# How a frit heating ramp responds to changed conditions

A laser heats a printed frit of bismuth-bearing glass from 25 °C to a peak of 500 °C at 100 K/s. The shrinkage is read at the moment the peak is reached.

The frit is a model system. Its assumed parameters are:

- activation energy of viscous flow $E_a$: 300 kJ/mol
- viscosity at the original peak: 5 × 10⁵ Pa s
- surface tension $\gamma$: 0.2 N/m
- particle radius $r$: 1000 nm

The particles are equal spheres, free to approach one another. Their temperature is uniform, $\gamma$ is constant, and the viscosity follows $\eta(T)=\eta_\infty e^{E_a/RT}$. Temperatures in formulas are absolute, and shrinkage $\varepsilon=-\Delta L/L_0$ counts contraction as positive.

## Question

One condition is changed at a time. Does the shrinkage rise or fall, and by what factor?

- **A.** The ramp rate becomes 200 K/s.
- **B.** The peak becomes 510 °C, with the same glass.
- **C.** $E_a$ becomes 1.1 times as large, with the viscosity at 500 °C unchanged.
- **D.** $E_a$ becomes 1.1 times as large, with the viscosity at 450 °C unchanged.
- **E.** The ramp starts at 400 °C.

## The result to use

For early sintering at constant temperature, Frenkel's law for Newtonian flow without inertia gives

$$\varepsilon=\frac{3\gamma t}{8r\eta}.$$

At a given particle shape, every flow velocity is proportional to $\gamma/\eta$. On a ramp, $t/\eta$ is therefore replaced by $\int dt/\eta$. The equivalent hold time at the peak temperature $T$ is

$$t_{eq}=\int\frac{\eta(T)}{\eta(T')}\,dt=\frac1q\int_{T_s}^{T}e^{-\frac{E_a}{R}\left(\frac1{T'}-\frac1T\right)}dT',$$

where $T_s$ is the starting temperature. Set $x=E_a/RT$ and $u=x(T/T'-1)$. Then

$$t_{eq}=\frac{RT^2}{qE_a}\,J,\qquad J=\int_0^{u_s}\frac{e^{-u}}{(1+u/x)^2}\,du,$$

with $u_s=x(T/T_s-1)$. Since $1-2u/x<(1+u/x)^{-2}<1$ for $u>0$,

$$1-\frac2x-e^{-u_s}<J<1.$$

For $x\gg1$ and $e^{-u_s}\ll1$, $J$ tends to 1, and

$$t_{eq}\simeq\frac{RT^2}{qE_a},\qquad \varepsilon\simeq\frac{3\gamma RT^2}{8r\,\eta(T)\,qE_a}.$$

In the original ramp $x$ is 46.7, and the bound on $1-J$ is 4.3 %. The ramp lasts 4.75 s but is equivalent to a hold of 0.166 s. The shrinkage formula gives 2.49 %.

## Prediction by reasoning

**A: falls.** The frit passes through each temperature interval faster. Since $\varepsilon\propto1/q$, doubling the rate halves the shrinkage.

**B: rises.** The equivalent time grows as $T^2$, and the peak viscosity falls. At fixed $q$ and $E_a$,

$$\frac{d\ln\varepsilon}{d\ln T}=2+x.$$

The 2 comes from the equivalent time and the $x$ from the viscosity. Here $x$ exceeds 2, so the viscosity supplies the larger part.

**C: falls.** The peak viscosity is unchanged, but the glass is now stiffer at every temperature below the peak. Less of the ramp contributes, and $\varepsilon\propto1/E_a$.

**D: rises.** Two effects compete. The equivalent time shrinks as in C, but a glass pinned at the lower temperature $T_r$ becomes more fluid at the peak. With $u_r=(E_a/R)(1/T_r-1/T)$, calculated with the original $E_a$, and $\lambda$ the factor on $E_a$, the shrinkage changes by

$$\frac{e^{(\lambda-1)u_r}}{\lambda}.$$

For $\lambda>1$, $\ln\lambda<\lambda-1$, so $u_r\ge1$ is sufficient for a rise. Here $u_r$ is 3.23.

**E: falls slightly.** The omitted part of the ramp is the cold part, where the viscosity is high. The equivalent time lost is less than a fraction $e^{-u_e}$ of $RT^2/(qE_a)$, where $u_e$ is $u_s$ evaluated at the new start. This fraction is 0.098 %.

## Prediction by calculation

The factors for A to D follow from the shrinkage formula. For B,

$$\frac{\varepsilon_B}{\varepsilon}=\left(\frac{T_B}{T}\right)^2\exp\left[\frac{E_a}{R}\left(\frac1T-\frac1{T_B}\right)\right].$$

For E, setting $J=1$ would hide the change, so the factor is the ratio of the two $J$ integrals. Each shrinkage below is the original formula value multiplied by its factor.

| Change | Factor on shrinkage | Shrinkage (%) |
|---|---:|---:|
| None | 1 | 2.49 |
| A: faster ramp | 0.500 | 1.24 |
| B: hotter peak | 1.86 | 4.63 |
| C: larger $E_a$, same viscosity at 500 °C | 0.909 | 2.26 |
| D: larger $E_a$, same viscosity at 450 °C | 1.26 | 3.12 |
| E: warmer start | 0.99926 | 2.48 |

C and D have the same increase in $E_a$ but opposite signs of response. A comparison of frits by activation energy therefore needs the temperature at which their viscosities agree.

The curve falls as the temperature of unchanged viscosity rises, and it crosses 1 at 485 °C. It shows the factor on shrinkage when $E_a$ becomes 1.1 times as large, with the peak held at 500 °C and the original $E_a$ at 300 kJ/mol. Change D lies on the rising-shrinkage side of the crossing and change C on the other.

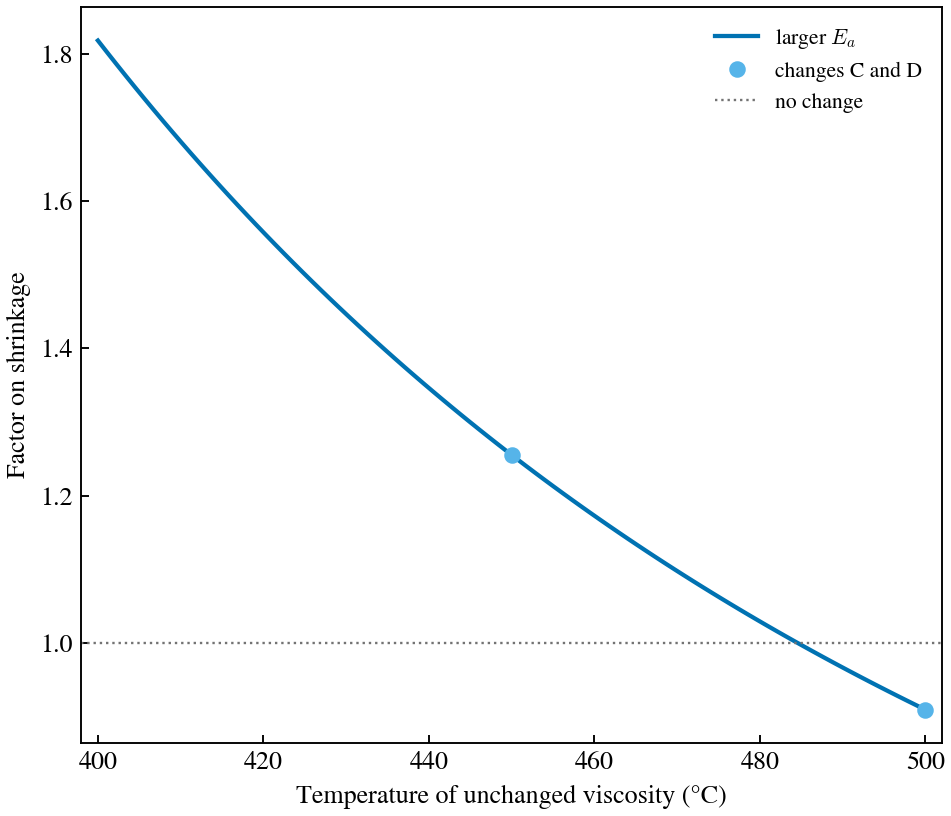

B also gives a rule for compensation. Because $\varepsilon\propto1/q$ at a fixed peak, the hotter ramp returns to the original shrinkage when its rate is multiplied by the factor for B. The required rate is 186 K/s.